EFFECTIVE MASS FROM PARTICLE–HOLE ENERGIES IN 2D: A WRONG ATTEMPT AND ITS REPAIR

The energy of a particle–hole state depends on the angle between the particle and the hole, and the first harmonic of that dependence fixes the effective mass m*. In two dimensions this harmonic can be defined in two ways that differ by a factor of two. The attempt in section 3 is WRONG: it takes the coefficient from one definition and the mass formula from the other. For a fully spin-polarised gas at r_s = 10 with an assumed screened interaction, it gives m*/m = 0.487, whereas the correct value for that model is 0.655.

1. PREMISES AND NOTATION

N electrons of mass m occupy a periodic cell of area A. All spins are parallel and no excitation flips a spin. Each wave vector therefore holds at most one electron, and there is a single interaction function, with no split into spin-symmetric and spin-antisymmetric parts. With a₀ the Bohr radius, the density and the Fermi wave number are

    n = N/A = 1/(π r_s² a₀²) = k_F²/(4π),    k_F = 2/(r_s a₀).    (1)

Throughout, E_F means the free-gas value ½ħ²k_F²/m. At r_s = 10 we have k_F = 3.78 nm⁻¹ and E_F = 544 meV.

We use three premises.

(a) The gas is an isotropic normal Fermi liquid at zero temperature. Its low-lying states are labelled by the changes δn(k) of the occupations relative to the filled Fermi disc, and their energies are

    E = E₀ + Σ ε(k) δn(k) + ½ Σ′ f(k,k′) δn(k) δn(k′)/A.    (2)

Here E₀ is the energy of the filled disc, ε(k) is the quasiparticle energy, and Σ′ runs over ordered pairs with k ≠ k′.

(b) The interaction between the electrons depends on their separations alone, so the gas is Galilean invariant.

(c) The cell is large. Sums over the Fermi disc are replaced by integrals, and ε depends on |k| alone. For two wave vectors on the Fermi circle, f is an even function f(θ) of the angle θ between them.

The Fermi velocity v_F and the effective mass are defined by the slope of ε at k_F:

    ħv_F = dε/dk,    m* = ħ²k_F/(dε/dk).    (3)

The density of states per unit area at the Fermi level is ν*, its free-gas value is ν₀, and the dimensionless Landau function is F:

    ν* = m*/(2πħ²),    ν₀ = m/(2πħ²),    F(θ) = ν* f(θ).    (4)

Angle brackets denote the average over the circle, so ⟨g⟩ is the integral of g(θ) from 0 to 2π divided by 2π. Angular integrals written without limits run from 0 to 2π.

A particle–hole state has δn(p) = +1 and δn(h) = −1. The pair occurs twice in the double sum of (2), each time with the product −1, so

    E(θ) = E₀ + ε(p) − ε(h) − f(θ)/A.    (5)

Now compare states with the same |p| and the same |h| but different angles, and let both wave numbers approach k_F. The terms E₀, ε(p) and ε(h) cancel in the difference. Equations (1) and (4) give ν₀A = N/E_F, so the scaled energy difference is

    d(θ) ≡ N [E(θ) − E(π)]/E_F = −ν₀ [f(θ) − f(π)].    (6)

A constant added to f drops out of (6). The differences thus determine the harmonics of f with l ≥ 1 and leave the one with l = 0 open.

2. THE MODEL THAT SUPPLIES THE ENERGIES

To test an analysis we want energies that have no sampling noise. We assume a screened pair interaction with the Fourier transform

    v(q) = 2πħ²/[m a₀ (q + κ)],    κ = s k_F,    (7)

and the assumed screening parameter s = 1. For κ = 0, expression (7) is the two-dimensional transform of the Coulomb repulsion.

To each set of occupied plane waves the model assigns the expectation value of the Hamiltonian in their Slater determinant. This is the quantity that a variational Monte Carlo run estimates when that determinant is its trial function. It consists of the kinetic, direct and exchange terms,

    E = ½ Σ ħ²k²/m + ½ Σ′ [v(0) − v(|k − k′|)]/A,    (8)

with the sums taken over occupied wave vectors. Every mass and Landau parameter on this page belongs to this model, and none is a prediction for the correlated Coulomb gas.

Expression (8) is quadratic in the occupations, so it has the form (2), with

    f(k,k′) = v(0) − v(|k − k′|),

    ε(k) = ½ħ²k²/m + n v(0) − ∫ v(|k − k′|) d²k′/(2π)²,    (9)

where the integral covers the disc |k′| < k_F. A common shift of all wave vectors leaves the interaction term of (8) unchanged, as premise (b) requires.

On the Fermi circle |k − k′| = 2k_F sin(θ/2) for 0 ≤ θ ≤ 2π. Equations (1), (4) and (7) give ν₀v(q) = (r_s/2)/(s + q/k_F), and (6) becomes

    d(θ) = (r_s/2) [1/(s + 2 sin(θ/2)) − 1/(s + 2)].    (10)

At r_s = 10 and s = 1 the values are:

    θ     |  d(θ)  |  N [E(θ) − E(π)] in meV
    π/6   |  1.63  |  886
    π/3   |  0.833  |  454
    π/2   |  0.404  |  220
    2π/3  |  0.163  |  89
    5π/6  |  0.0387  |  21
    π     |  0  |  0

The task is to obtain m*/m from the function d(θ).

3. THE ATTEMPT (WRONG, DO NOT REUSE)

Line W1. Expand the interaction function in cosines,

    f(θ) = f₀ + f₁ cos θ + f₂ cos 2θ + …,

and project the coefficients with l ≥ 1 out of (6):

    ν₀f_l = −(1/π) ∫ d(θ) cos(lθ) dθ.

For l = 1 the constant in (10) integrates to zero. For s = 1, put t = θ/2 and use the symmetry about θ = π. The remaining integral is 4 times the integral of (1 − 2 sin²t)/(1 + 2 sin t) from 0 to π/2. This integrand equals 1/2 − sin t + 1/[2(1 + 2 sin t)], and integration term by term gives

    ν₀f₁ = −(r_s/(2π)) [π − 4 + (2/√3) ln(2 + √3)] = −1.054.

Line W2. Make the coefficient dimensionless with the quasiparticle density of states:

    F₁ = ν* f₁ = (m*/m) ν₀f₁.

Line W3. Quote the consequence of Galilean invariance in two dimensions as

    m*/m = 1 + F₁.    (WRONG for this F₁)

Line W4. Insert W2 into W3 and divide by m*/m:

    m/m* = 1 − ν₀f₁ = 2.054.    (WRONG)

The attempt ends with the wrong answers m*/m = 0.487 and F₁ = −0.513. Below, this wrong mass is called m_W.

4. THE SYMPTOM

Two simple checks fail to expose the error. With the interaction switched off, f₁ vanishes and W4 returns m* = m, as it would with any factor in front of f₁. Substituting the final F₁ into W3 reproduces the final mass, because W4 was obtained by solving that very line.

Definition (3) provides an independent check, a route to m* that involves no Fourier coefficient. Put the particle at |p| = k_F(1 + δ) and the hole at |h| = k_F(1 − δ). For A → ∞ at fixed δ, the last term of (5) vanishes and the excitation energy is ε(p) − ε(h). By (3),

    m/m* = limit for δ → 0 of [ε(p) − ε(h)]/(4δ E_F).    (11)

To evaluate this in the model, measure wave vectors in units of k_F, with x = k/k_F and y = k′/k_F. Equation (9) becomes

    ε/E_F = x² + constant − (r_s/(2π)) S(x),

where S(x) is the integral of 1/(ρ + s) over the unit disc in y, and ρ is the distance between the points x and y. The integrand is the divergence of a radial field, centred on x, of magnitude [ρ − s ln(1 + ρ/s)]/ρ. The divergence theorem then turns S into an integral along the rim:

    S(x) = ∫ (1 − x cos θ) [ρ − s ln(1 + ρ/s)]/ρ² dθ,

    ρ² = 1 + x² − 2x cos θ.    (12)

Numerical integration of (12), with the step δ = 0.001 in (11), gives

    m/m* = 1.527,    m*/m = 0.655    (from the slope).

The attempt gave m*/m = 0.487. One energy function has produced two different masses, and this is the symptom. Sampling noise and cell size cannot be responsible, since the model has no noise and both routes use the large-cell limit.

To learn what kind of error this is, compare the interaction contribution m/m* − 1 from the two routes. The table repeats the calculation at r_s = 10 for three further assumed values of s.

    s  |  m/m* − 1, attempt  |  m/m* − 1, slope  |  ratio
    0.5  |  2.069  |  1.035  |  2.000
    1  |  1.054  |  0.5270  |  2.000
    2  |  0.4507  |  0.2254  |  2.000
    5  |  0.1131  |  0.05657  |  2.000

The contribution changes by more than a factor of ten down the table, while the ratio stays at 2.000. We therefore look for a normalisation error in the term that contains f₁.

5. THE FAULTY LINE

Line W4 is algebra on the lines before it, so the factor of two must come from the projection in W1, the state count in W2 or the relation in W3.

The projection is right. The integral of cos²(lθ) over the circle is π for l ≥ 1, and different cosines are orthogonal. The prefactor 1/π thus returns the coefficient of cos(lθ), which is how W1 defines f_l.

The state count is right. Using the density of states of two spin species would also double the term in f₁, so this has to be checked. From (1), dn/dk_F = k_F/(2π). Dividing by dε/dk = ħ²k_F/m* gives m*/(2πħ²), which is the ν* used in W2.

The faulty line is W3. The Landau function has two natural expansions:

    cosine convention:
    F(θ) = F₀ + F₁ cos θ + F₂ cos 2θ + …,

    exponential convention:
    F(θ) = Σ G_l exp(ilθ), summed over all integers l.    (13)

Because F is even, the coefficients G_l for l and −l are equal. Pairing those terms gives F(θ) = G₀ + 2G₁ cos θ + 2G₂ cos 2θ + …, so that

    F₀ = G₀,    F_l = 2G_l = 2⟨F cos(lθ)⟩ for l ≥ 1.    (14)

The next section shows that m*/m = 1 + G₁. Line W3 has the form of this relation, but W1 and W2 feed it the cosine coefficient F₁, which is twice G₁. Either convention gives the right mass when it is used from start to finish. If both coefficients are written with the same symbol, the switch between W2 and W3 leaves no trace in the notation.

6. THE MENDED DERIVATION

We derive the mass relation before choosing any expansion. The method is to compute the energy of a uniformly moving gas in two ways.

Step 1: the energy from Galilean invariance. Multiply the wave function of the gas at rest by exp(iQ·Σr_j), where r_j are the electron positions. Every momentum increases by ħQ. By premise (b) the interaction energy is unchanged. The term linear in Q in the kinetic energy vanishes, because the gas at rest has zero total momentum. Hence

    δE = ½Nħ²Q²/m.    (15)

Step 2: the same state in terms of occupations. The boost shifts the Fermi disc by Q. At the polar angle φ, measured from Q, the rim moves outwards by u(φ) = Q cos φ to first order in Q. To that order the number of states added in the interval dφ is

    A k_F u dφ/(2π)² = A ν* ħv_F u dφ/(2π),    (16)

where a negative value means that states are emptied. Since N is unchanged, we may measure ε from its value at k_F. Both sums in (2) are then of second order in u, and the first-order form of u is enough to give δE to order Q².

Step 3: the quasiparticle term. The states counted in (16) lie on average at the energy ħv_F u/2 relative to the Fermi level. Multiplying and integrating over φ gives

    δE₁ = (A/2) ν* (ħv_F)² ⟨u²⟩.

Now ⟨u²⟩ = Q²/2 and ħv_F = ħ²k_F/m*. With (1) and (4),

    δE₁ = A ħ²k_F²Q²/(8πm*) = ½Nħ²Q²/m*.    (17)

Step 4: the interaction term. Using (16) once for each wave vector in the double sum gives

    δE₂ = (A/2) (ν* ħv_F)² ⟨⟨f(φ − φ′) u(φ) u(φ′)⟩⟩,

where the double brackets average over both angles. Put θ = φ − φ′, so that cos φ′ = cos φ cos θ + sin φ sin θ. The part with sin θ averages to zero because f is even. The double average is therefore (Q²/2)⟨f cos θ⟩. One factor ν* turns f into F, and comparison with step 3 gives

    δE₂ = δE₁ ⟨F cos θ⟩.    (18)

Step 5: equate the two energies. The sum of (17) and (18) must equal (15), so

    m*/m = 1 + ⟨F(θ) cos θ⟩.    (19)

This result rests on premises (a) to (c). It uses neither the model interaction nor a Fourier convention. Inserting (14) gives its two equivalent forms,

    m*/m = 1 + F₁/2 = 1 + G₁.    (20)

The first form replaces W3, and its factor 1/2 is the average ⟨cos²θ⟩. This also gives a test for any fitting routine. Given F(θ) = a cos θ, a routine in the cosine convention returns the first coefficient a, and one in the exponential convention returns a/2. In both cases the mass formula that goes with it must return 1 + a/2.

Step 6: solve for the mass. Lines W1 and W2 stand. Inserting W2 into (20) and dividing by m*/m gives

    m/m* = 1 − ν₀f₁/2 = 1 + ⟨d(θ) cos θ⟩.    (21)

The last form takes the energy differences (6) straight to the mass. For the model at r_s = 10 and s = 1,

    m/m* = 1.527,    m*/m = 0.655,

    F₁ = −0.690,    G₁ = −0.345.

The mass now agrees with the value 0.655 from the slope.

Step 7: confirm the agreement analytically. Differentiate (9) with respect to k. The gradient of v(|k − k′|) with respect to k is minus its gradient with respect to k′, so the integral over the disc becomes one along the Fermi circle. At k = k_F,

    dε/dk = ħ²k_F/m + (k_F/(2π)) ⟨v(2k_F sin(θ/2)) cos θ⟩.

Since f = v(0) − v and ⟨cos θ⟩ = 0, the average equals −⟨f cos θ⟩ = −f₁/2. Multiplication by m/(ħ²k_F) gives m/m* = 1 − ν₀f₁/2, which is (21). The two routes thus agree in the model for every r_s and every s > 0, and the ratio in the table of section 4 equals two for all of them.

7. THE SIZE OF THE ERROR

Write the correct interaction contribution as

    λ = −ν₀f₁/2 = ⟨d(θ) cos θ⟩.

In the model at r_s = 10 and s = 1, λ = 0.527. The mended derivation gives m/m* = 1 + λ and the attempt gives m/m_W = 1 + 2λ. The relative error of the mass is therefore

    m_W/m* − 1 = −λ/(1 + 2λ).    (22)

The attempt makes the mass too small by 25.7 %. By (3) it makes the Fermi velocity too large by the fraction λ/(1 + λ), which is 34.5 %.

The error spreads to the other Landau parameters, because each F_l = ν* f_l contains the mass through ν*. All of them are multiplied by m_W/m* = 0.743, although the projections f_l were correct. For l = 2, line W1 gives ν₀f₂ = −0.458, which is used in the last row of this table.

    quantity  |  mended  |  attempt (wrong)
    m/m*  |  1.527  |  2.054
    m*/m  |  0.655  |  0.487
    F₁, cosine convention  |  −0.690  |  −0.513
    F₂, cosine convention  |  −0.300  |  −0.223

The wrong mass also violates the invariance that W3 invoked. Insert m_W and the correctly projected f₁ into (17) and (18). Their sum, divided by the required energy (15), is m/m_W + ν₀f₁/2 = 1 + λ. The energy of the moving gas comes out too high by 52.7 %.

The conventions can be mixed the other way round, by extracting G₁ and inserting it in place of F₁ in 1 + F₁/2. This gives m/m* = 1 + λ/2 and hence m*/m = 0.791. That mass is too large by the fraction λ/(2 + λ), which is 20.9 %. The ratio of section 4 is then one half instead of two, so the ratio tells which way the conventions were mixed.

Only the mended curve passes through the masses obtained from the slope (11) for the four values of s in section 4. The plot shows m*/m against s at r_s = 10, with the attempt lying below the correct mass throughout and the reverse mixing above it. All three curves approach m*/m = 1 as stronger screening weakens the interaction, so the free-gas limit exposes neither error.

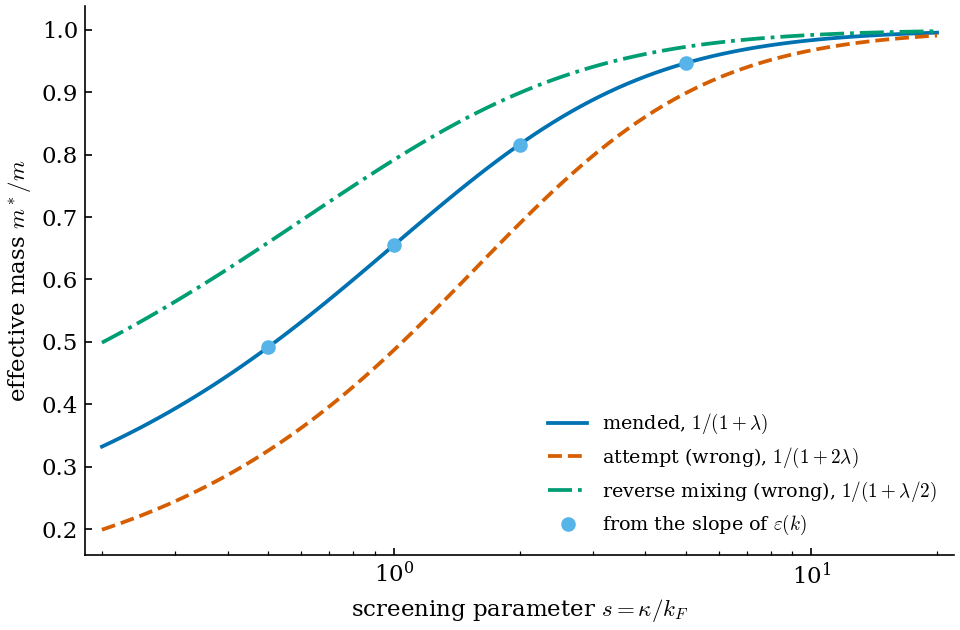

A result already obtained from the attempt cannot be repaired by inserting its F₁ into (20), because that F₁ contains the wrong mass. Doing so gives (1 + λ)/(1 + 2λ) = 0.743 in place of 0.655. The repair can be made on the inverse mass, which is linear in f₁:

    m/m* = (1 + m/m_W)/2.    (23)

Here (23) turns m/m_W = 2.054 into m/m* = 1.527. Multiplying each F_l of the attempt by m*/m_W = 1.35 then restores the Landau parameters of the mended column.